# Why does the space warp change Monte Carlo force samples but not their mean?

**Question**

I want the force on nucleus $a$ in variational Monte Carlo with a multiconfigurational trial function. The space-warp prescription says that when the nucleus moves by $d\mathbf R$, each electron is dragged along by $w_a(\mathbf r_i)\,d\mathbf R$. But the electron coordinates are integration variables, so how can moving them accomplish anything? What estimator results, why is it unbiased, and what does it do for H₂ at large separation when the weights are built from $f(r)=r^{-4}$?

**Answer**

Dragging the electrons adds a total derivative to the integrand of the force. Its integral is zero, but its value at a given configuration is not, so it can cancel fluctuations without shifting the mean.

## Premises

Use atomic units. The nuclei are clamped at distinct points $\mathbf R_a$, the electrons are at $\mathbf r_i$, and $r_{ia}=|\mathbf r_i-\mathbf R_a|$. The Hamiltonian is $H=-\tfrac12\sum_i\nabla_i^2+V$, where $V$ is the Coulomb energy of all particles, nuclear repulsion included. There is no external field.

1. The trial function $\Psi$ is real, and its nodes have zero volume. Its parameters, such as configuration coefficients, are given differentiable functions of the nuclear positions, and $\partial/\partial\mathbf R_a$ includes that dependence.
2. $\Psi$ is unchanged when all electrons and nuclei are shifted by the same vector.
3. $\Psi^2$ and $\Psi H\Psi$ decay at least exponentially, have integrable first derivatives and may be differentiated under the integral sign. They are continuous, except that $\Psi H\Psi$ may diverge as $1/r$ where two particles a distance $r$ apart meet.
4. Each weight $w_a(\mathbf r)$ is bounded and has a bounded, continuous gradient.

Define the local energy, the Monte Carlo average and the variational energy by

$$E_L=\frac{H\Psi}{\Psi},\qquad \langle X\rangle=\frac{\int\Psi^2X\,d\tau}{\int\Psi^2\,d\tau},\qquad E=\langle E_L\rangle ,$$

where $d\tau$ covers all electron coordinates. The force is $\mathbf F_a=-\partial E/\partial\mathbf R_a$.

## 1. Change variables

Move nucleus $a$ to $\mathbf R_a+\lambda\mathbf e$, with $\mathbf e$ a unit vector. In the integrals for the displaced molecule, write the electron coordinates as

$$\mathbf r_i'=\mathbf r_i+\lambda\,w_a(\mathbf r_i)\,\mathbf e ,$$

with $w_a$ evaluated for the undisplaced nuclei. If $|\lambda|\sup|\nabla w_a|<1$, this map is strictly increasing along each line parallel to $\mathbf e$. Since $w_a$ is bounded, it also covers the whole line, so it is a valid change of variables.

Each electron is mapped independently, and its Jacobian matrix is the identity plus the rank-one matrix $\lambda\,\mathbf e\,(\nabla w_a)^{\mathsf T}$. The full determinant is therefore

$$J=\prod_i\bigl[1+\lambda\,\mathbf e\cdot\nabla w_a(\mathbf r_i)\bigr].$$

Let $\Psi_\lambda$ and $E_{L,\lambda}$ be the values at the displaced nuclei and warped electrons, and put $\rho_\lambda=J\Psi_\lambda^2$. Then

$$E(\lambda)=\frac{\int\rho_\lambda E_{L,\lambda}\,d\tau}{\int\rho_\lambda\,d\tau}.\tag{1}$$

## 2. Differentiate

By the chain rule, the $\lambda$ derivative at $\lambda=0$ of any function of the moved coordinates is $\mathbf e\cdot\mathbf D_a$ acting on that function, where

$$\mathbf D_a=\frac{\partial}{\partial\mathbf R_a}+\sum_i w_a(\mathbf r_i)\nabla_i .$$

Including the Jacobian,

$$\frac{d\ln\rho_\lambda}{d\lambda}\bigg|_0=\mathbf e\cdot\Bigl[2\,\mathbf D_a\ln|\Psi|+\sum_i\nabla w_a(\mathbf r_i)\Bigr].$$

The quotient rule applied to (1) gives

$$E'(0)=\Bigl\langle\frac{dE_{L,\lambda}}{d\lambda}\Bigr\rangle+\Bigl\langle E_L\frac{d\ln\rho_\lambda}{d\lambda}\Bigr\rangle-E\Bigl\langle\frac{d\ln\rho_\lambda}{d\lambda}\Bigr\rangle ,$$

where the last term comes from the denominator. Since $\mathbf e$ is arbitrary, $\mathbf F_a=\langle\boldsymbol{\mathcal F}_a\rangle$ with

$$\boxed{\;\boldsymbol{\mathcal F}_a=-\mathbf D_aE_L-2(E_L-E)\Bigl[\mathbf D_a\ln|\Psi|+\tfrac12\sum_i\nabla w_a(\mathbf r_i)\Bigr]\;}\tag{2}$$

Setting $w_a=0$ gives the bare estimator $\boldsymbol{\mathcal F}_a^{\,0}$, in which the electrons stay put.

## 3. The mean does not depend on the weights

Subtract the bare estimator from (2) and use the product rule:

$$\begin{aligned}\boldsymbol{\mathcal F}_a-\boldsymbol{\mathcal F}_a^{\,0}&=-\sum_i\Bigl[w_a\nabla_iE_L+(E_L-E)\bigl(2w_a\nabla_i\ln|\Psi|+\nabla_i w_a\bigr)\Bigr]\\&=-\frac1{\Psi^2}\sum_i\nabla_i\bigl[w_a(\mathbf r_i)\,\Psi(H-E)\Psi\bigr].\end{aligned}\tag{3}$$

In the average, the sampling density cancels the factor $1/\Psi^2$, and Gauss's theorem turns the rest into surface integrals. The one at infinity vanishes by premise 3. A sphere of radius $\delta$ around a Coulomb singularity has area $4\pi\delta^2$ and carries an integrand of order $1/\delta$, so its contribution vanishes as $\delta\to0$. Nodes contribute nothing, because $\Psi(H-E)\Psi$ is continuous across them.

Hence $\langle\boldsymbol{\mathcal F}_a\rangle=\langle\boldsymbol{\mathcal F}_a^{\,0}\rangle$ for any weight satisfying premise 4, whether or not $\Psi$ is an eigenfunction.

## 4. Two identities that hold sample by sample

Now choose, with a positive function $f$,

$$w_a(\mathbf r_i)=\frac{f(r_{ia})}{\sum_b f(r_{ib})},\qquad\text{so that}\qquad\sum_a w_a=1 .$$

The generator of rigid translations is

$$\mathbf T=\sum_a\frac{\partial}{\partial\mathbf R_a}+\sum_i\nabla_i .$$

Premise 2 says $\mathbf T\Psi=0$. Because $V$ depends on coordinate differences, $\mathbf T$ commutes with $H$. Thus $\mathbf T(H\Psi)=0$, and so $\mathbf TE_L=0$ and $\mathbf T\ln|\Psi|=0$.

**Isolated atom.** With a single nucleus, $w_a=1$, $\nabla w_a=0$ and $\mathbf D_a=\mathbf T$. Every term of (2) vanishes, so $\boldsymbol{\mathcal F}_a=0$ at each configuration, and its variance is zero.

**Total force.** With several nuclei, $\sum_aw_a=1$ gives $\sum_a\mathbf D_a=\mathbf T$ and $\sum_a\nabla w_a=0$. Summing (2),

$$\sum_a\boldsymbol{\mathcal F}_a=-\mathbf TE_L-2(E_L-E)\,\mathbf T\ln|\Psi|=0 .\tag{4}$$

Neither argument used the value of $E$, so both identities survive when $E$ is replaced by a sample average.

## 5. H₂ at large separation

Put proton $A$ at the origin and proton $B$ at distance $R$ along $+z$. All forces below are $z$ components. As a model trial function take

$$\Psi=\phi_A(1)\phi_B(2)+\phi_B(1)\phi_A(2),\qquad \phi_a(i)=(2\alpha/\pi)^{3/4}e^{-\alpha r_{ia}^2},$$

with an assumed exponent $\alpha$ = 0.3 bohr⁻². This spatial part of a singlet is a two-configuration function: with $\sigma_\pm=\phi_A\pm\phi_B$ it equals $\tfrac12[\sigma_+(1)\sigma_+(2)-\sigma_-(1)\sigma_-(2)]$.

Since $-\tfrac12\nabla^2e^{-\alpha r^2}=(3\alpha-2\alpha^2r^2)e^{-\alpha r^2}$, the local energy is

$$E_L=V+6\alpha-2\alpha^2\bigl[p\,(r_{1A}^2+r_{2B}^2)+(1-p)(r_{1B}^2+r_{2A}^2)\bigr],\tag{5}$$

where $p=\phi_A(1)\phi_B(2)/\Psi$.

**The energy.** The products $\phi_A^2$, $\phi_B^2$ and $\phi_A\phi_B$ are Gaussian clouds of exponent $2\alpha$, centred on $A$, $B$ and the midpoint, with charges $1$, $1$ and $S=e^{-\alpha R^2/2}$. A unit cloud has the potential $u(d)=\operatorname{erf}(\sqrt{2\alpha}\,d)/d$ at distance $d$, and two unit clouds repel with energy $v(d)=\operatorname{erf}(\sqrt\alpha\,d)/d$; at $d=0$ take the limits. The diagonal and off-diagonal kinetic integrals are $3\alpha/2$ and $S\alpha(3-\alpha R^2)/2$. Collecting direct and exchange terms and dividing by the norm $2(1+S^2)$,

$$E=\frac1R+\frac{3\alpha-2u(0)-2u(R)+v(R)+S^2\bigl[\alpha(3-\alpha R^2)-4u(R/2)+v(0)\bigr]}{1+S^2}.\tag{6}$$

The $1/R$ terms cancel at large $R$, and $E$ approaches $E_\infty=3\alpha-4\sqrt{2\alpha/\pi}$ faster than any power of $1/R$. The mean force on $A$ is $dE/dR$.

**The weights.** For $f=r^{-4}$,

$$w_A(\mathbf r_i)=\frac{r_{iB}^4}{r_{iA}^4+r_{iB}^4},\qquad w_B=1-w_A .$$

The denominator has no zero and the gradient decays at infinity, so premise 4 holds.

**The variances.** Differentiating $V$ puts the term $z_i/r_{iA}^3$ into $\mathcal F_A^{\,0}$. Its square is not integrable at the nucleus, where $\Psi>0$, so the bare variance is infinite.

With the warp, $w_A-1=O(r_{iA}^4)$ near $A$ and $w_A=O(r_{iB}^4)$ near $B$, which removes the inverse-square terms at both nuclei. Where the electrons meet, the derivative of $1/r_{12}$ is multiplied by $w_A(\mathbf r_1)-w_A(\mathbf r_2)=O(r_{12})$. The remaining singularities of (2) are at worst $1/r$, which is square integrable in three dimensions. At large distances the estimator grows at most polynomially while $\Psi^2$ decays as a Gaussian. The warped variance is therefore finite.

**A sample at large $R$.** Fix the offsets $\mathbf s=\mathbf r_1-\mathbf R_A$ and $\mathbf t=\mathbf r_2-\mathbf R_B$. The ratio of the second term of $\Psi$ to the first is $e^{-2\alpha R(R+t_z-s_z)}$, so it drops out of an expansion in $1/R$. Expanding the interatomic Coulomb terms in (5) gives

$$E_L=\epsilon(s)+\epsilon(t)+\frac{C}{R^3}+O(R^{-4}),$$

$$\epsilon(s)=3\alpha-2\alpha^2s^2-\frac1s,\qquad C=\mathbf s\cdot\mathbf t-3s_zt_z .$$

Write $\Delta=\epsilon(s)+\epsilon(t)-E_\infty$. Moving $A$ without the warp changes $s_z$ at the rate $-1$, so

$$\mathcal F_A^{\,0}\to s_z\bigl(s^{-3}-4\alpha^2-4\alpha\Delta\bigr).\tag{7}$$

The bare sample thus stays finite while the mean force goes to zero.

With the warp, let $D$ be the $z$ component of $\mathbf D_A$. Then $DR=-1$ and, to leading order, $Ds_z=w_A(\mathbf r_1)-1=-s^4/R^4$ and $Dt_z=w_A(\mathbf r_2)=t^4/R^4$. The three ingredients of (2) become

$$\begin{aligned}R^4\,DE_L&\to3C-s_z(s-4\alpha^2s^4)+t_z(t-4\alpha^2t^4),\\R^4\,D\ln\Psi&\to2\alpha\,(s_zs^4-t_zt^4),\\\tfrac12R^4\sum_i\partial_zw_A(\mathbf r_i)&\to-2\,(s_zs^2-t_zt^2).\end{aligned}$$

Inserting them,

$$\mathcal F_A=\frac{K}{R^4}+O(R^{-5}),\qquad K=g(\mathbf s)-g(\mathbf t)-3C,\tag{8}$$

$$g(\mathbf s)=s_z\bigl[s-4\alpha^2s^4+4\Delta\,s^2(1-\alpha s^2)\bigr].$$

The term $-3C/R^4$ is the force between the two instantaneous atomic dipoles. The choice $f=r^{-4}$ reduces the intra-atomic terms to that same order.

**Numbers.** Take $\mathbf s$ = (0.4, 0.3, 0.6) bohr and $\mathbf t$ = (−0.5, 0.9, 0.4) bohr. The table evaluates (2) for the model with the full expressions (5) and (6). Forces are in hartree/bohr and the last column is in hartree·bohr³.

| $R$ (bohr) | bare $\mathcal F_A^{\,0}$ | bare $\mathcal F_B^{\,0}$ | warped $\mathcal F_A$ | warped $\mathcal F_B$ | $R^4\mathcal F_A$ |
|---|---|---|---|---|---|
| 6 | 0.945 | 0.0841 | 0.00185 | −0.00185 | 2.40 |
| 12 | 0.947 | 0.0884 | 9.24 × 10⁻⁵ | −9.24 × 10⁻⁵ | 1.92 |
| 24 | 0.948 | 0.0889 | 4.99 × 10⁻⁶ | −4.99 × 10⁻⁶ | 1.65 |
| 48 | 0.948 | 0.0890 | 2.87 × 10⁻⁷ | −2.87 × 10⁻⁷ | 1.52 |

By (3), both estimators for $A$ have the mean $dE/dR$, which is 1.34 × 10⁻⁴ hartree/bohr at $R$ = 6 bohr. The bare sample on $A$ tends to the limit (7), 0.948 hartree/bohr, and the two bare samples do not add to zero. The warped samples are equal and opposite at every separation, as (4) requires, and they fall off according to (8), with $R^4\mathcal F_A$ tending to $K$ = 1.39 hartree·bohr³.

How much of a single force sample survives as the atoms separate? The plot shows the bare and warped samples on $A$ against $R$ on logarithmic axes, for the same offsets $\mathbf s$ and $\mathbf t$ and $\alpha$ = 0.3 bohr⁻². The bare sample stays near 0.95 hartree/bohr, while the warped one falls steadily and approaches the asymptote $K/R^4$ of (8) from above.

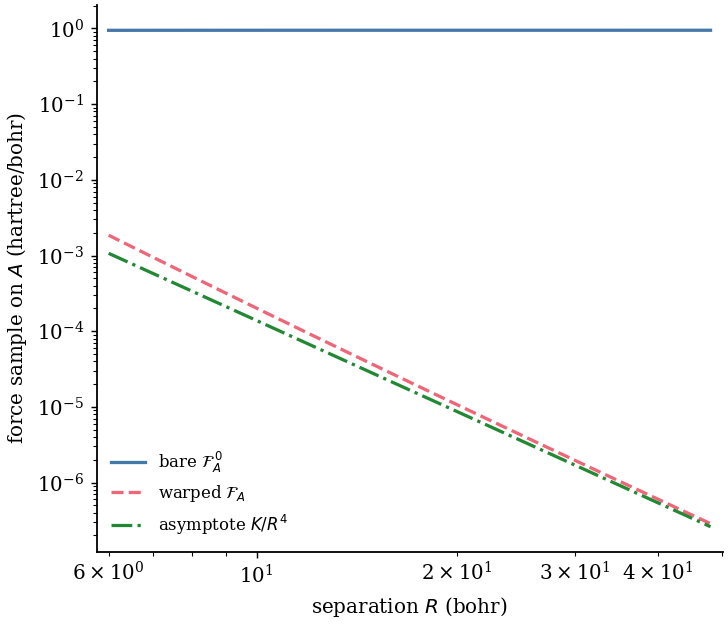

